# Telling a wide tail from a weak charge

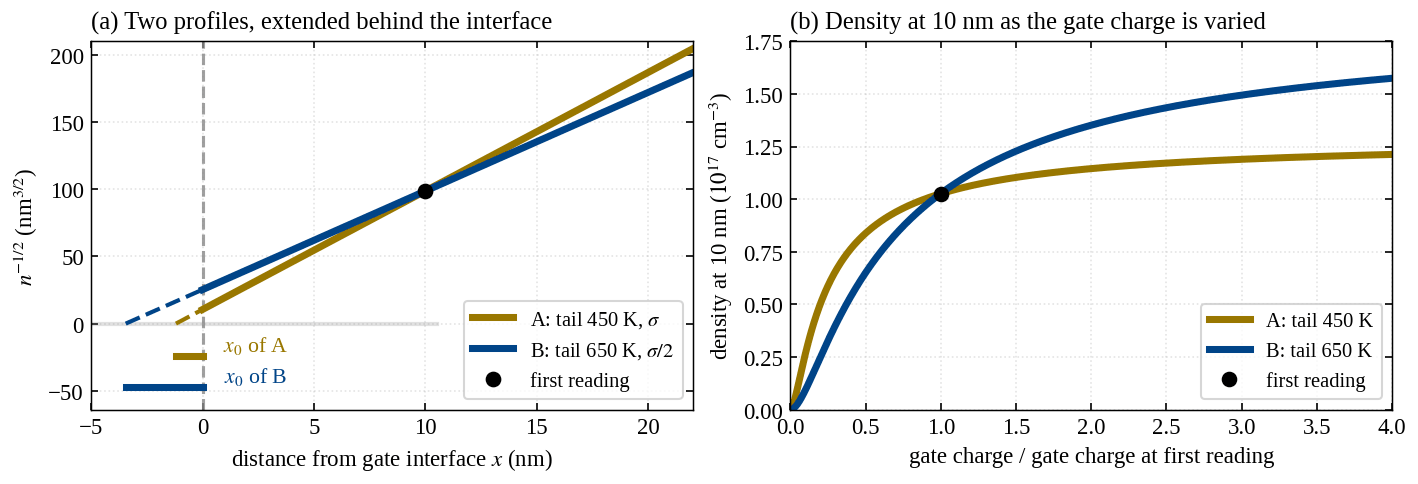

In a disordered semiconductor, carriers drawn to a gate settle in localized states whose number falls off exponentially into the gap. The energy width of this tail is written $kT_0$, so $T_0$ is a property of the material and not the temperature of the device. Suppose a probe finds the carrier density 10 nm from the gate interface: the black dot. Two explanations fit it. In A the tail is narrow. In B it is wider, but the gate has induced only half as many carriers per area. Such a doubt arises when the capacitance of the gate insulator is poorly known. Which second measurement would settle it?

## What one reading leaves open

The curves are calculated for a thick, undoped semiconductor with a weakly filled tail, each carrier feeling only the average charge of the others. The density is then

$$n(x)=\frac{A}{(x+x_0)^2},\qquad x_0=\frac{A}{\sigma},$$

where $x$ is the distance from the interface, $\sigma$ the number of induced carriers per area, and $A$ is proportional to $T_0$ at given permittivity. Plotted as $n^{-1/2}$, each profile in panel (a) is a straight line. Its slope, $1/\sqrt{A}$, reveals the tail. Its dashed extension reaches zero at a distance $x_0$ behind the interface, marked by the coloured bars. One point cannot fix a line, and the two candidates cross at the dot.

A reading at another depth would supply a second point. Often it is easier to leave the probe in place and change the gate charge. Even with an unknown capacitance, the charge can be changed by a known factor if it is proportional to the gate voltage, counted from the voltage at which the layer is empty.

## Choosing the second charge

Panel (b) shows what each explanation predicts. Raising the charge brings the carriers closer to the gate, and the density at 10 nm approaches a ceiling, $A/x^2$. Case A is already near its ceiling at the dot, while B still has room to rise. Lowering the charge reverses the order of the curves.

How far should one go? Divide the upper curve by the lower one at a relative charge of 0.5, then again at 4. Both quotients are close to 1.3: halving the charge separates the explanations by about the same factor as quadrupling it. Further up, the quotient can never exceed the ratio of the ceilings, $650/450\approx1.44$. Further down, the density tends to $\sigma^2/A$, and the quotient grows towards $4\times650/450\approx5.8$.

The noise of the probe therefore decides the plan. If its error is a fixed percentage, go down. If its error is a fixed density, the wider vertical gap at the right favours going up, as long as the tail stays weakly filled.

Take the halved charge. It doubles $x_0$, so the densities before and after give

$$R=\sqrt{\frac{n_{\text{before}}}{n_{\text{after}}}}=\frac{x+2x_0}{x+x_0},
\qquad x_0=x\,\frac{R-1}{2-R}.$$

On the blue curve the density falls from about 1.03 to 0.65, in the units of the axis. Hence $R\approx1.26$ and $x_0\approx10\times0.26/0.74\approx3.5$ nm, the length of the blue bar in panel (a). The same reading on the olive curve should return the olive bar.

Only a ratio of densities enters $R$, so an unknown calibration factor of the probe cancels. The absolute density is needed afterwards, to obtain $A=n(x+x_0)^2$ and from it the tail width.

A third charge setting tests the law itself. At fixed depth, $n^{-1/2}$ should be a straight line when plotted against the inverse of the relative charge. Doping would bend that line, because it leaves a background density that remains when the gate charge is removed. With only two settings, such a background would weaken the response to the gate and could make a wide tail pass for a narrow one. The plan thus needs three voltages and one fixed probe.